FROZEN AND TEMPORAL PARTS OF INTERFACE-TRAP VARIABILITY
Solution key (24 marks)

QUESTION

A silicon transistor operates at T = 400 K. Its gated width is W, its gate length is L, and its gate capacitance per area is Cox. The interface carries acceptor-like traps: each holds charge −q when occupied and is neutral when empty, with q > 0. The traps are independent of one another and Poisson distributed, with a flat density D per area and energy. Their band reaches from an energy E below the Fermi level to an energy B above it, and both E and B are many kT.

(a) Derive the temporal variance of the threshold voltage, averaged over devices, and the variance across devices of the time-averaged threshold, by summing over traps. (7 marks)
(b) Derive both results again from two widely separated readings of each device. (7 marks)
(c) State what each route assumes. (4 marks)
(d) Evaluate the result for the model device specified in the solution. (3 marks)
(e) Find the variance across devices when each threshold is the mean of m widely separated readings, and the frozen part for donor-like traps. (3 marks)

RESULT TO BE SHOWN

Temporal part: σt² = q² D kT / (Cox² W L)
Frozen part: σf² = q² D (E − kT) / (Cox² W L)

CONVENTIONS AND COMMON STEP

Let A = W L. For a fin or a nanosheet, W is the total gated width. The threshold is the gate voltage at which the surface potential has a fixed value. The Fermi level EF then has a fixed position in the trap band, whatever the number of occupied traps.

At fixed surface potential the charge in the silicon is fixed. One more occupied trap adds −q at the interface, and the gate must supply +q to balance it. With this charge averaged over the area A, the voltage across the oxide rises by

s = q / (Cox A).

If N traps are occupied, the threshold is V0 + sN, where V0 is the same for all devices. Every threshold variance is therefore s² times a variance of N.

A trap with level ε is occupied with probability

f = 1 / (1 + eˣ), x = (ε − EF)/kT.

The level ε is defined as the position of EF at which the occupied and empty states are equally probable, so that any degeneracy factor is contained in ε. In units of kT the band edges are x = −a and x = b, with a = E/kT and b = B/kT.

The symbols ⟨ ⟩, Var and Cov denote the average, variance and covariance over devices and, where readings appear, over readings as well. For one device, M is the time average of N and v is its temporal variance.

(a) FIRST DERIVATION: SUM OVER TRAPS

Step 1. One device, fixed traps.

Let nᵢ be 1 when trap i is occupied and 0 when it is empty. Its time average is fᵢ. Because nᵢ² = nᵢ, its temporal variance is fᵢ − fᵢ² = fᵢ(1 − fᵢ). The traps switch independently, so their variances add:

M = Σ fᵢ
v = Σ fᵢ(1 − fᵢ)

Step 2. Average over devices.

Divide the band into narrow energy cells of width δ. Cell j contains Kⱼ traps. The Kⱼ are independent Poisson numbers, each with mean D A δ and variance D A δ. In terms of the cells,

M = Σ fⱼ Kⱼ
v = Σ fⱼ(1 − fⱼ) Kⱼ

Taking the mean of v and the variance of M, then letting δ go to zero, gives

⟨v⟩ = D A ∫ f(1 − f) dε
Var M = D A ∫ f² dε

The weight fⱼ is squared in the second line because a constant factor enters a variance as its square.

Step 3. The temporal integral.

Differentiating the occupancy gives

df/dx = −eˣ/(1 + eˣ)² = −f(1 − f).

With dε = kT dx,

∫ f(1 − f) dε = kT [f(−a) − f(b)] = kT [1/(1 + e⁻ᵃ) − 1/(1 + eᵇ)].

For a and b much larger than 1 the bracket tends to 1, and the integral tends to kT.

Step 4. The frozen integral.

An antiderivative of f with respect to x is x − ln(1 + eˣ). Between the band edges this gives

∫ f dε = E + kT [ln(1 + e⁻ᵃ) − ln(1 + e⁻ᵇ)],

which tends to E in the same limit. Since f² = f − f(1 − f),

∫ f² dε = E − kT.

The temporal weight f(1 − f) is a peak centred on the Fermi level, while the frozen weight f² rises towards 1 for levels far below it. Both are plotted with the occupancy f, their sum, against x = (ε − EF)/kT, so the curves are the same at every temperature.

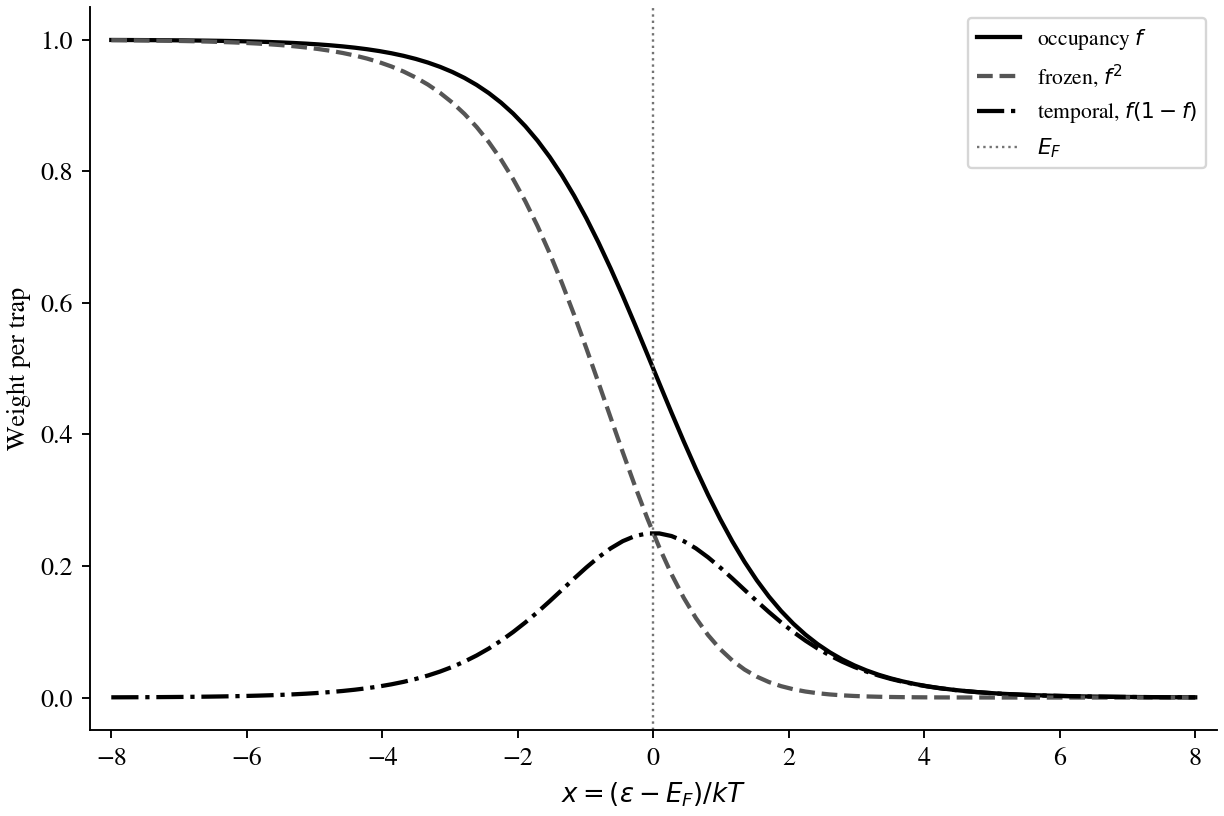

Step 5. Threshold variances.

Multiplying by s² and using s² D A = q² D/(Cox² A) gives

σt² = s² ⟨v⟩ = q² D kT / (Cox² W L)
σf² = s² Var M = q² D (E − kT) / (Cox² W L)

Check by the response to the Fermi level. The occupancy obeys f(1 − f) = kT ∂f/∂EF, so ⟨v⟩ = kT ∂⟨M⟩/∂EF. Here ⟨M⟩ = D A E, and E grows one for one with EF when the band edges are held fixed. This again gives ⟨v⟩ = D A kT.

(b) SECOND DERIVATION: TWO READINGS OF THE SAME DEVICE

Step 1. What two readings measure.

Read the number of occupied traps twice, as N1 and N2, with an interval long enough for every trap to lose memory of its first state. For a given device the two readings are then independent, with the same mean M and the same variance v.

For that device the mean of N1 N2 is M². Averaging over devices gives

Cov(N1, N2) = ⟨M²⟩ − ⟨M⟩² = Var M.

For the same device the mean of (N1 − N2)² is 2v, hence

½ ⟨(N1 − N2)²⟩ = ⟨v⟩.

The covariance of the readings is the frozen part, and half their mean-square difference is the temporal part.

Step 2. Occupancy as a random cut.

For each trap and each reading, draw an independent number U uniformly between 0 and 1, and set

X = ln[U/(1 − U)].

The condition X > x is equivalent to U > 1/(1 + e⁻ˣ). Its probability is 1 − 1/(1 + e⁻ˣ) = 1/(1 + eˣ), which is the Fermi occupancy. The trap is therefore counted as occupied when

ε < EF + kT X.

Step 3. Sort the traps into classes.

Attach to each trap its two draws X1 and X2. By the marking theorem for Poisson processes, independent marks leave the traps a Poisson process in the enlarged space of energy and marks. The numbers of traps in disjoint classes are then independent Poisson numbers. Let

C = number occupied at both readings,
P1 = number occupied at the first reading alone,
P2 = number occupied at the second reading alone.

The readings are N1 = C + P1 and N2 = C + P2. The shared number C produces their covariance, while P1 and P2 produce their difference.

Step 4. Mean of the shared number.

A trap belongs to C when its level lies below both cuts, that is, when ε < EF + kT Xmin, where Xmin is the smaller of X1 and X2. The energy range below this cut has length E + kT Xmin, as long as the cut lies inside the band. Therefore

⟨C⟩ = D A (E + kT ⟨Xmin⟩).

Cuts outside the band change the average length by less than ½ kT e⁻²ᵇ at the upper edge and less than 2 kT e⁻ᵃ at the lower edge. These bounds follow from integrating f² < e⁻²ˣ above b and 1 − f² < 2eˣ below −a. Both vanish in the stated limit.

X increases with U, so Xmin comes from the smaller of the two uniform numbers, Umin. The probability that both exceed u is (1 − u)², and the density of Umin is 2(1 − u). The two averages needed are

⟨ln Umin⟩ = 2 ∫ (1 − u) ln u du = 2(−1 + 1/4) = −3/2
⟨ln(1 − Umin)⟩ = 2 ∫ w ln w dw = −1/2

Both integrals run from 0 to 1, and the second uses w = 1 − u. Their difference is

⟨Xmin⟩ = −3/2 + 1/2 = −1.

Hence ⟨C⟩ = D A (E − kT).

Step 5. Mean of the unshared numbers.

Exchanging U and 1 − U reverses the sign of X and leaves its distribution unchanged, so ⟨X⟩ = 0. A single reading therefore has mean

⟨N1⟩ = D A E.

Here cuts outside the band change the average length by less than kT e⁻ᵇ and kT e⁻ᵃ at the two edges, which vanish in the same limit. Subtracting the shared number gives

⟨P1⟩ = ⟨P2⟩ = D A kT.

Step 6. Threshold variances.

The variance of a Poisson number equals its mean, and C, P1 and P2 are independent. Thus

Cov(N1, N2) = Var C = D A (E − kT)
½ ⟨(N1 − N2)²⟩ = ½ (Var P1 + Var P2) = D A kT

Multiplication by s² gives

σf² = q² D (E − kT) / (Cox² W L)
σt² = q² D kT / (Cox² W L)

in agreement with part (a).

Sum rule. A single reading is a Poisson number with mean D A E, so its full variance is D A E. This already contains both parts. Adding σt² to the variance of a single reading would count the temporal part twice.

(c) WHAT EACH ROUTE ASSUMES

Both routes assume:
1. Each occupied trap gives the same threshold step s, wherever it lies on the gated area.
2. The traps are acceptor-like, and D is constant across the band.
3. Occupancies are in equilibrium at a fixed Fermi level, and the traps switch independently.
4. Both band edges are many kT from the Fermi level.
5. Each reading is short compared with the switching time of the fastest trap.

The first route also assumes an observation long enough for every trap to reach its equilibrium average. Its temporal part uses the mean trap density and no property of the scatter in trap number. Its frozen part uses uncorrelated cell counts whose variance equals their mean. If that variance were g times the mean in every cell, with the cells still uncorrelated, step 2 would multiply σf² by g and leave σt² unchanged.

The second route also assumes that the interval between readings is long compared with the memory of the slowest trap. It uses the full Poisson property, because the independence of C, P1 and P2 rests on the marking theorem. It does not require a continuous record of each device: two readings per device define both parts.

(d) NUMERICAL EVALUATION

The model device has W = 100 nm and L = 20 nm. Its assumed gate capacitance is 0.03 F/m², and its assumed trap density is D = 10¹² cm⁻² eV⁻¹. The assumed band edges are E = 0.5 eV below and B = 0.3 eV above the Fermi level. The values below are those of this model.

Thermal energy: kT = 34.5 meV
Band edges in units of kT: a = 14.5, b = 8.70
Threshold step per trap: s = 2.67 mV
Mean number of occupied traps: D A E = 10
Mean threshold shift: s D A E = 26.7 mV

Temporal standard deviation: σt = 2.22 mV
Frozen standard deviation: σf = 8.15 mV
Standard deviation of a single reading: √(σt² + σf²) = 8.44 mV

The two standard deviations combine as squares because the variances add. The temporal share of the full variance is

σt²/(σt² + σf²) = kT/E = 6.89 percent.

The finite band can be checked with step 3 of part (a). The bracket there equals 0.999834, compared with 1 in the limiting formula.

At fixed E, D and Cox, σt² is proportional to T. The frozen variance falls by the amount that the temporal variance gains, and their sum does not depend on T.

(e) REPEATED READINGS AND DONOR-LIKE TRAPS

Repeated readings. For one device, the mean of m independent readings has expectation M and variance v/m. Across devices the variance of this mean is Var M + ⟨v⟩/m. In terms of the threshold,

σm² = σf² + σt²/m = q² D (E − kT + kT/m) / (Cox² W L).

For m = 1 this is the full variance of a single reading. As m grows without limit it tends to the frozen part. For the model device and m = 4, σm = 8.22 mV.

Donor-like traps. A donor-like trap holds +q when empty and is neutral when occupied. Each empty trap shifts the threshold by −s. In the sums of part (a), f is replaced by 1 − f. The product f(1 − f) is unchanged, and so is σt². The frozen integral becomes

∫ (1 − f)² dε = ∫ (1 − f) dε − ∫ f(1 − f) dε = B − kT.

The frozen variance is then q² D (B − kT)/(Cox² W L): the empty range B takes the place of the filled range E.